# The no-broadcasting theorem: a wrong proof and its repair

## Setting and conventions

States are density matrices on a finite-dimensional space. A channel $\mathcal E$ is a linear, completely positive, trace-preserving map. Here it has one input and two outputs, A and B, each with the state space of the input. It **broadcasts** a state $\rho$ if both marginals, obtained by partial traces, equal the input:

$$\mathrm{Tr}_B\,\mathcal E(\rho)=\mathrm{Tr}_A\,\mathcal E(\rho)=\rho. \tag{1}$$

We ask when one fixed channel can broadcast both of two states, $\rho$ and $\sigma$.

The fidelity is taken in the square-root convention,

$$F(\rho,\sigma)=\mathrm{Tr}\sqrt{\rho^{1/2}\sigma\rho^{1/2}},$$

and a bare $F$ means the fidelity of the two inputs. We use four standard properties:

- **Range:** $0\le F\le1$, where 1 means identical states and 0 means orthogonal supports.
- **Multiplicativity:** $F(\rho\otimes\rho,\sigma\otimes\sigma)=F^2$.
- **Monotonicity:** no channel lowers the fidelity of a pair.
- **Uhlmann's theorem:** $F$ is the maximum of $\mathrm{Re}\,\mathrm{Tr}(\sqrt\rho\sqrt\sigma\,U)$ over unitary matrices $U$.

As the example, take single photons in a model wafer-inspection beam with a degree of polarisation $p$ of 60 percent. The axis of linear polarisation is either horizontal or rotated by an angle $\theta$, with $0\le\theta\le\pi/2$. In the horizontal and vertical basis $|H\rangle,|V\rangle$,

$$\rho=\frac12\begin{pmatrix}1+p&0\\0&1-p\end{pmatrix},\qquad \sigma=\frac12\begin{pmatrix}1+p\cos2\theta&p\sin2\theta\\p\sin2\theta&1-p\cos2\theta\end{pmatrix}.$$

Both states have the eigenvalues $a=(1+p)/2$ and $b=(1-p)/2$, which are 0.800 and 0.200. For a positive $2\times2$ matrix, the squared sum of the square roots of the eigenvalues is the trace plus twice the square root of the determinant. Hence

$$F^2=\mathrm{Tr}(\rho\sigma)+2\sqrt{\det\rho\,\det\sigma}=1-p^2\sin^2\theta. \tag{2}$$

We call the case $\theta=\pi/2$ the **crossed pair**.

## The wrong attempt

**The following argument is wrong, and so is its answer.**

**W1.** Each output must carry the input state, so the channel must give $\mathcal E(\rho)=\rho\otimes\rho$ and $\mathcal E(\sigma)=\sigma\otimes\sigma$.

**W2.** Monotonicity and multiplicativity then require $F\le F^2$.

**W3.** Since $0\le F\le1$, this leaves $F=0$ or $F=1$.

**W4 (wrong answer).** Two states cannot be broadcast unless they are identical or have orthogonal supports. For the crossed pair, Eq. (2) gives a fidelity of 0.800, which exceeds its square, 0.640. So no channel broadcasts the crossed pair.

## The symptom

A simple device does what W4 forbids. It measures the photon in the H/V basis and emits two photons with the polarisation it found. For the crossed pair, $\rho=\mathrm{diag}(a,b)$ and $\sigma=\mathrm{diag}(b,a)$, so its outputs are

$$\begin{aligned}\mathcal E(\rho)&=a\,|HH\rangle\langle HH|+b\,|VV\rangle\langle VV|,\\ \mathcal E(\sigma)&=b\,|HH\rangle\langle HH|+a\,|VV\rangle\langle VV|.\end{aligned} \tag{3}$$

Tracing out either photon returns $\rho$ from the first line and $\sigma$ from the second. Equation (1) therefore holds for both inputs.

Monotonicity is respected as well. The two outputs are diagonal in the same basis, and their fidelity is $2\sqrt{ab}=\sqrt{1-p^2}$, equal to that of the inputs.

## The faulty line

The fault is **W1**. Equation (1) fixes the marginals, and marginals do not fix a joint state. The first output in Eq. (3) has the same marginals as $\rho\otimes\rho$, but its two photons are correlated. W1 adds the demand that they be independent.

A channel that meets this stronger demand **clones** the state. Steps W2 and W3 follow correctly from W1, so they prove the no-cloning theorem for mixed states: a pair with $0<F<1$ cannot be cloned. They say nothing about correlated outputs, to which multiplicativity does not apply.

## The mended derivation

**Theorem.** A channel that broadcasts both $\rho$ and $\sigma$ exists if and only if $[\rho,\sigma]=0$.

### Commuting states can be broadcast

Commuting states share an orthonormal eigenbasis $|k\rangle$. The operators $K_k=|kk\rangle\langle k|$ obey $\sum_kK_k^\dagger K_k=I$, so $\mathcal E(\tau)=\sum_kK_k\tau K_k^\dagger$ is a channel. It sends $\sum_k\lambda_k|k\rangle\langle k|$ to $\sum_k\lambda_k|kk\rangle\langle kk|$, and both marginals of that state equal the input.

### States that can be broadcast commute

**Step 1: reduce to invertible states.** By linearity, a channel that broadcasts $\rho$ and $\sigma$ also broadcasts $\rho'=(2\rho+\sigma)/3$ and $\sigma'=(\rho+2\sigma)/3$. These satisfy $[\rho',\sigma']=[\rho,\sigma]/3$, and both are invertible on the support of $\rho+\sigma$. A joint state whose marginals lie in that subspace lies in the tensor product of the subspace with itself. We may therefore work within it and take $\rho$ and $\sigma$ to be invertible.

**Step 2: apply monotonicity.** Write $R=\mathcal E(\rho)$ and $S=\mathcal E(\sigma)$, assuming nothing about their form beyond Eq. (1). Then

$$F(R,S)\ge F. \tag{4}$$

**Step 3: link the inputs by one operator.** Define the positive definite matrix

$$M=\rho^{-1/2}\left(\rho^{1/2}\sigma\rho^{1/2}\right)^{1/2}\rho^{-1/2}.$$

Direct multiplication and the cyclic property of the trace give

$$M\rho M=\sigma,\qquad \mathrm{Tr}(\rho M)=\mathrm{Tr}(\sigma M^{-1})=F. \tag{5}$$

Let $M_A=M\otimes I$ and $M_B=I\otimes M$ act on the two outputs.

**Step 4: obtain an equality.** Put $X=\sqrt R$ and $Y=\sqrt S\,U$, with $U$ the maximising unitary of Uhlmann's theorem. Then $XX^\dagger=R$, $YY^\dagger=S$ and $\mathrm{Re}\,\mathrm{Tr}(X^\dagger Y)=F(R,S)$. With the norm $\|Z\|^2=\mathrm{Tr}(Z^\dagger Z)$,

$$\begin{aligned}\left\|M_A^{1/2}X-M_A^{-1/2}Y\right\|^2&=\mathrm{Tr}(RM_A)+\mathrm{Tr}(SM_A^{-1})-2F(R,S)\\&=2\left[F-F(R,S)\right].\end{aligned}$$

The second line uses the marginals of Eq. (1) and the traces of Eq. (5). A squared norm cannot be negative, and by Eq. (4) this one cannot be positive. It vanishes, so $F(R,S)=F$ and $Y=M_AX$.

The same argument on output B gives $Y=M_BX$. Equate the two expressions, multiply by $X^\dagger$ on the right, and then take the adjoint:

$$M_AR=M_BR,\qquad RM_A=RM_B. \tag{6}$$

**Step 5: trace out B.** An operator acting on B alone can be moved cyclically under $\mathrm{Tr}_B$. Equation (6) therefore gives

$$M\rho=\mathrm{Tr}_B(M_AR)=\mathrm{Tr}_B(M_BR)=\mathrm{Tr}_B(RM_B)=\mathrm{Tr}_B(RM_A)=\rho M.$$

Since $M$ commutes with $\rho$, so does $\sigma=M\rho M$. This proves the theorem.

## The size of the error

For the photons, matrix multiplication gives

$$[\rho,\sigma]=\kappa\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad \kappa=\frac{p^2}{2}\sin2\theta.$$

The wrong attempt forbids broadcasting when $F-F^2>0$, whereas the theorem forbids it when $\kappa\ne0$. At 60 percent polarisation the two tests compare as follows.

| $\theta$ | $F-F^2$ | $\kappa$ | Wrong attempt | Theorem |
|---|---|---|---|---|
| $0$ | 0 | 0 | allowed | possible |
| $\pi/6$ | 0.0439 | 0.156 | forbidden | impossible |
| $\pi/4$ | 0.0855 | 0.180 | forbidden | impossible |
| $\pi/3$ | 0.124 | 0.156 | forbidden | impossible |
| $\pi/2$ | 0.160 | 0 | **forbidden** | **possible** |

The wrong verdict falls on the crossed pair, the row with the largest apparent violation. There W1 sets the output fidelity to 0.640, while Step 4 shows that every channel broadcasting this pair gives 0.800. The product assumption makes it 20 percent too low.

The test quantities $F-F^2$ and $\kappa$ are plotted against $\theta$ at 60 percent polarisation, and each test forbids broadcasting wherever its curve lies above zero. Both vanish at $\theta=0$, but $\kappa$ peaks at $\theta=\pi/4$ and returns to zero at $\theta=\pi/2$, while $F-F^2$ keeps rising to 0.160. The two verdicts therefore agree at every angle except that of the crossed pair.

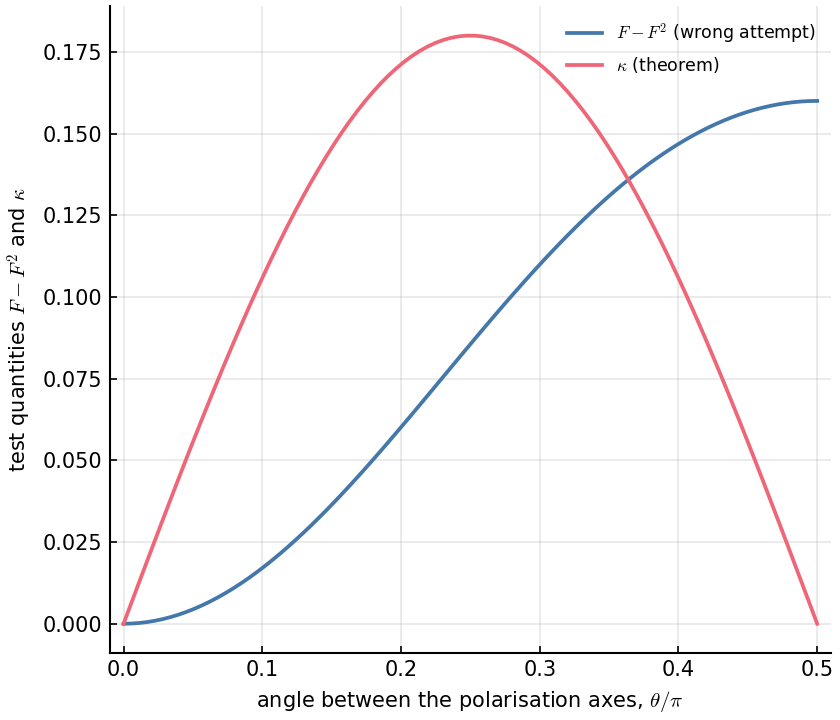

The joint counts are wrong too. For the crossed pair, $M=\mathrm{diag}(\sqrt{b/a},\sqrt{a/b})$, with the distinct eigenvalues 0.500 and 2. Equation (6) then forces $R$ to have zero weight on $|HV\rangle$ and $|VH\rangle$, and the marginals fix the other two probabilities. With input $\rho$ and an H/V analyser on each output, the probabilities are:

| Outcome | Product output of W1 | Any channel broadcasting the crossed pair |
|---|---|---|
| HH | 0.640 | 0.800 |
| HV or VH | 0.320 | 0 |
| VV | 0.0400 | 0.200 |

W1 demands that the analysers disagree with probability $2ab=(1-p^2)/2$, that is, on 32 percent of the photon pairs. A channel that broadcasts the crossed pair makes them disagree with probability zero.